Dear colleague,

The vacuum of a Dirac operator carries a density, normal ordering removes it, and the no-pair Hamiltonian is the electron part of what remains. I derive these statements in turn, then evaluate the renormalised potential of the removed density for a model of mercury.

**Premises**

I set $\hbar=m=c=1$, include the rest energy in all energies, and write $\alpha$ for the fine-structure constant. Densities count electrons, so the charge density is $-e$ times the density. The free Dirac operator is $h_0=\boldsymbol\alpha\cdot\mathbf p+\beta$, in the standard representation.

1. The one-electron space is spanned by the four-component plane waves of a periodic box with $|\mathbf p|\le\Lambda$. One-electron operators are projected onto it, so all sums over states are finite.
2. The electrons move in the field of a fixed nucleus, $h_{\rm ext}=h_0+V_{\rm nuc}$. They interact through the real symmetric Coulomb kernel $u(x,y)=\alpha/|x-y|$, made periodic by omitting its zero Fourier component.
3. A Hermitian reference operator $h=h_0+W$ has orthonormal eigenfunctions $\phi_n$, and none of its eigenvalues $E_n$ is zero. The symbols $\sum_+$ and $\sum_-$ run over positive and negative $E_n$.

Choosing $W$ chooses the vacuum. The free vacuum has $W=0$, and the bare-nucleus vacuum has $W=V_{\rm nuc}$. The Dirac–Hartree–Fock vacuum adds to $V_{\rm nuc}$ the direct and exchange fields of the atom's occupied orbitals. In each vacuum the negative states of $h$ are filled and all positive states are empty, including the orbitals that were used to build $W$.

**The vacuum density**

Expand the field in the eigenfunctions of $h$:

$$\psi(x)=\sum_+\phi_n(x)\,b_n+\sum_-\phi_n(x)\,d_n^\dagger .$$

The electron operators $b_n$ and positron operators $d_n$ obey the canonical anticommutation relations and annihilate the vacuum. The nonzero vacuum values of their bilinear products are therefore $\langle b_nb_n^\dagger\rangle=\langle d_nd_n^\dagger\rangle=1$. With spinor indices $\sigma,\tau$ and the projector kernels $P^\pm(x,y)=\sum_\pm\phi_n(x)\phi_n^\dagger(y)$, this gives

$$\langle\psi_\sigma(x)\psi_\tau^\dagger(y)\rangle=P^+_{\sigma\tau}(x,y),\qquad \langle\psi_\tau^\dagger(y)\psi_\sigma(x)\rangle=P^-_{\sigma\tau}(x,y).\tag{1}$$

Define the charge-symmetric density $\hat\rho=\tfrac12\sum_\sigma[\psi_\sigma^\dagger,\psi_\sigma]$ and the operator $Q=\tfrac12(P^--P^+)$. Applying (1) to the two halves of the commutator yields

$$\rho_{\rm vac}(x)=\langle\hat\rho(x)\rangle=\operatorname{tr}Q(x,x)=\frac12\Big(\sum_-|\phi_n(x)|^2-\sum_+|\phi_n(x)|^2\Big).\tag{2}$$

**Its symmetry**

Charge conjugation is the antilinear map $C\phi=i\beta\alpha_2\phi^*$. The four Dirac matrices anticommute, $\alpha_2$ is imaginary and the other three are real. Hence $C$ leaves $\boldsymbol\alpha$ unchanged and reverses $\beta$, while the complex conjugation reverses $\mathbf p$. It follows that $Ch_0C^{-1}=-h_0$, and that $C$ maps the space of premise 1 onto itself. Since $i\beta\alpha_2$ is unitary, $|C\phi|^2=|\phi|^2$ at every point.

With $W^c=CWC^{-1}$ we obtain

$$(h_0-W^c)\,C\phi_n=-C\,h\phi_n=-E_n\,C\phi_n .$$

The functions $C\phi_n$ are thus a complete set of eigenfunctions for the field $-W^c$, with the same densities and opposite energies. The two sums in (2) change places:

$$\rho_{\rm vac}[-W^c]=-\rho_{\rm vac}[W].\tag{3}$$

For $W=0$ the density equals its own negative, so it vanishes in the free vacuum. A real local electrostatic potential energy $V$ satisfies $V^c=V$, so $\rho_{\rm vac}[-V]=-\rho_{\rm vac}[V]$: the density is odd in the potential, and its expansion in $V$ has no even orders. For a Fock operator, $W^c$ contains the exchange kernel built from the conjugated orbitals, so the reversal in (3) includes conjugating those orbitals.

**What normal ordering discards**

Normal ordering, written with colons, moves $b^\dagger$ and $d^\dagger$ to the left of $b$ and $d$, with the sign of the permutation. A product of two fields equals its normal product plus its vacuum value. Because ${:}\psi_\sigma\psi_\sigma^\dagger{:}=-{:}\psi_\sigma^\dagger\psi_\sigma{:}$, the two halves of the commutator contribute equal normal products, and

$$\hat n(x)\equiv{:}\psi^\dagger(x)\psi(x){:}=\hat\rho(x)-\rho_{\rm vac}(x).\tag{4}$$

Normal ordering therefore subtracts the density (2) of the chosen vacuum.

To see the effect on energies, take the charge-symmetric Hamiltonian, whose definition involves no vacuum:

$$H=\frac12\int\sum_\sigma[\psi_\sigma^\dagger,(h_{\rm ext}\psi)_\sigma]+\frac12\iint u(x,y)\,\hat\rho(x)\hat\rho(y).$$

Its first term is its own normal product plus a constant. In the second, insert $\hat\rho=\hat n+\rho_{\rm vac}$. The product of two vacuum densities is a constant. The two cross terms are equal by the symmetry of $u$ and add up to $\int U\hat n$, where

$$U(x)=\int u(x,y)\,\rho_{\rm vac}(y)\,d^3y .$$

For the remaining product, Wick's theorem with the contractions (1) gives

$$\begin{aligned}\hat n(x)\hat n(y)={}&{:}\hat n(x)\hat n(y){:}+{:}\psi^\dagger(x)P^+(x,y)\psi(y){:}\\&-{:}\psi^\dagger(y)P^-(y,x)\psi(x){:}+\operatorname{tr}\big[P^+(x,y)P^-(y,x)\big].\end{aligned}$$

Under the integral we may interchange $x$ and $y$ in the third term. The single contractions then combine through $\tfrac12(P^+-P^-)=-Q$ into the operator $-X$, with kernel $X(x,y)=u(x,y)Q(x,y)$. Collecting the constants in $E_{\rm vac}$,

$$H=E_{\rm vac}+\int{:}\psi^\dagger(U-X)\psi{:}+H_{\rm N},\tag{5}$$

$$H_{\rm N}=\int{:}\psi^\dagger h_{\rm ext}\psi{:}+\frac12\iint u(x,y)\,{:}\hat n(x)\hat n(y){:}\,.$$

When you replace $H$ by the normal-ordered $H_{\rm N}$, you discard a constant, the potential $U$ of the vacuum density, and its exchange partner $-X$. Since $H$ is the same for every vacuum, (5) also shows that the operators $H_{\rm N}$ of two vacua differ by a constant and by the change in the one-electron operator $X-U$.

**The no-pair Hamiltonian**

Project $H_{\rm N}$ onto the states that contain no positron. In a normal product, any $d$ can be moved to the far right, where it annihilates such a state, and any $d^\dagger$ to the far left, where it does the same. Every term with a positron operator drops out, including those that create or destroy pairs. What remains is

$$H_{\rm np}=\sum_+\langle m|h_{\rm ext}|n\rangle\,b_m^\dagger b_n+\frac12\sum_+\langle mn|u|rs\rangle\,b_m^\dagger b_n^\dagger b_sb_r,\tag{6}$$

with $\langle mn|u|rs\rangle=\iint u(x,y)\,(\phi_m^\dagger\phi_r)(x)\,(\phi_n^\dagger\phi_s)(y)$ and all indices on positive states. Each term has as many creators as annihilators, so $H_{\rm np}$ conserves the number of electrons. It is the particle-conserving electron part of $H_{\rm N}$. The reference field $W$ enters it through the choice of the positive subspace.

**Illustration: neutral mercury**

I model the Dirac–Hartree–Fock field, with nuclear, direct and exchange parts together, by the assumed local potential

$$V(r)=-Z\alpha\,\frac{e^{-\mu r}}{r},\qquad V(k)=-\frac{4\pi Z\alpha}{k^2+\mu^2},$$

where $f(k)=\int f(x)e^{-i\mathbf k\cdot x}d^3x$. Its source is a point nucleus with $Z=$ 80 and a neutralising cloud of $Z$ electrons. The assumed screening length $1/\mu$ is 0.1 Å. I take the box to be infinite and calculate $U$ to first order in $V$; by (3) there is no second order.

Since $P^++P^-$ is fixed, $\delta Q=\delta P^-$. First-order perturbation theory gives it the matrix elements of $-V/(E+E')$ between free states of opposite energy sign, and none between states of equal sign. Here $E=\sqrt{1+p^2}$, and $E'$ belongs to $\mathbf p'=\mathbf p+\mathbf k$. Taking the trace with the free projectors $\tfrac12(1\pm h_0/E)$ gives $\rho_{\rm vac}(k)=-\chi(k)V(k)$, with

$$\chi(k)=2\int\frac{d^3p}{(2\pi)^3}\,\frac{EE'-\mathbf p\cdot\mathbf p'-1}{EE'(E+E')}.$$

Put $S=E+E'$ and $D=E'-E$. The numerator becomes $(k^2-D^2)/2$, and the measure, after the azimuthal integration, becomes $\pi EE'\,dS\,dD/k$. The condition $(\mathbf p\cdot\mathbf p')^2\le p^2p'^2$ becomes $|D|\le kv$, with $v^2=1-4/(S^2-k^2)$. Integrating over $D$ and substituting $S^2=k^2+4t^2$,

$$\chi=\frac{k^2}{4\pi^2}\int\frac{dS}{S}\Big(v-\frac{v^3}{3}\Big)=\frac{k^2}{6\pi^2}\int_1^\Lambda w(t)\Big(1-\frac{k^2}{k^2+4t^2}\Big)dt,$$

$$w(t)=\Big(1+\frac1{2t^2}\Big)\frac{\sqrt{t^2-1}}{t^2}.$$

Ending the integral at $t=\Lambda$ alters the cutoff of premise 1 within a strip of bounded width near $S=2\Lambda$. The weight $dS/S$ of that strip vanishes as $\Lambda\to\infty$ at fixed $k$.

The first term in the last bracket of $\chi$ gives a density proportional to $k^2V(k)$, which by Poisson's equation is a multiple of the source itself. I absorb it into the charge of the source; this is charge renormalisation at zero momentum transfer. The second term converges as $\Lambda\to\infty$. Multiplying its density by $4\pi\alpha/k^2$ gives the renormalised potential

$$U_{\rm R}(k)=\frac{2\alpha}{3\pi}\,k^2V(k)\int_1^\infty\frac{w(t)\,dt}{k^2+4t^2}.$$

Partial fractions in $k^2$ turn the integrand into two Yukawa terms, so that

$$U_{\rm R}(r)=-\frac{2Z\alpha^2}{3\pi}\int_1^\infty w(t)\,\frac{4t^2e^{-2tr}-\mu^2e^{-\mu r}}{(4t^2-\mu^2)\,r}\,dt .$$

For the innermost orbital I assume the Dirac–Coulomb $1s$ state of the point nucleus. Its radial probability is proportional to $r^{2\gamma}e^{-2Z\alpha r}$, with $\gamma=\sqrt{1-(Z\alpha)^2}$. A ratio of two gamma-function integrals gives

$$Y(q)\equiv\Big\langle\frac{e^{-qr}}{r}\Big\rangle=\frac{Z\alpha}{\gamma}\Big(1+\frac{q}{2Z\alpha}\Big)^{-2\gamma},$$

and therefore

$$\langle U_{\rm R}\rangle=-\frac{2Z\alpha^2}{3\pi}\int_1^\infty w(t)\,\frac{4t^2Y(2t)-\mu^2Y(\mu)}{4t^2-\mu^2}\,dt .\tag{7}$$

With $Z\alpha=$ 0.584, $\gamma=$ 0.812 and $\mu=$ 0.0386, equation (7), multiplied by $mc^2$, gives -45.60 eV. The bare-nucleus vacuum, $\mu=0$, gives -45.64 eV for the same orbital, so the screening cloud weakens the attraction by 41 meV. In this model, to first order in $V$ and after charge renormalisation, the remaining part of the density that you discard by normal ordering to the atom's own vacuum lowers the energy of each $1s$ electron by 45.6 eV, and the no-pair Hamiltonian (6) omits this term.

The short-range attractive term of $U_{\rm R}(r)$ exceeds the repulsive term of the screening cloud by orders of magnitude near the nucleus, which is why the two vacua give nearly the same $1s$ shift. The plot shows the magnitudes of both Yukawa terms, integrated over $t$ and multiplied by $mc^2$, for $Z=$ 80 and $1/\mu=$ 0.1 Å. The curves cross, and $U_{\rm R}$ turns weakly repulsive, only beyond the mean $1s$ radius of 2.25 $\hbar/mc$.

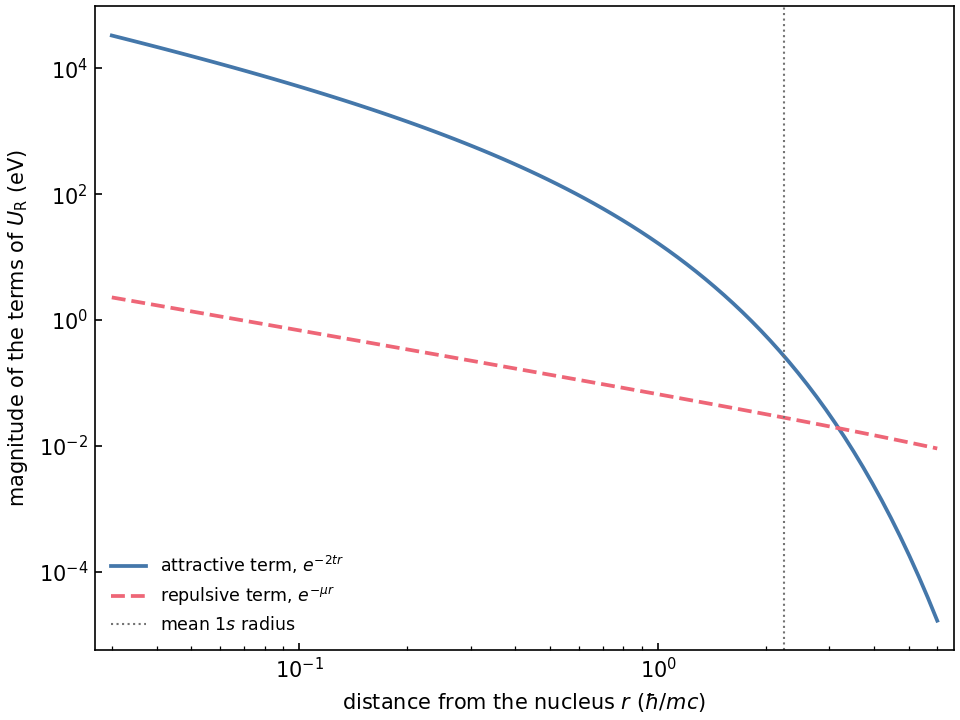

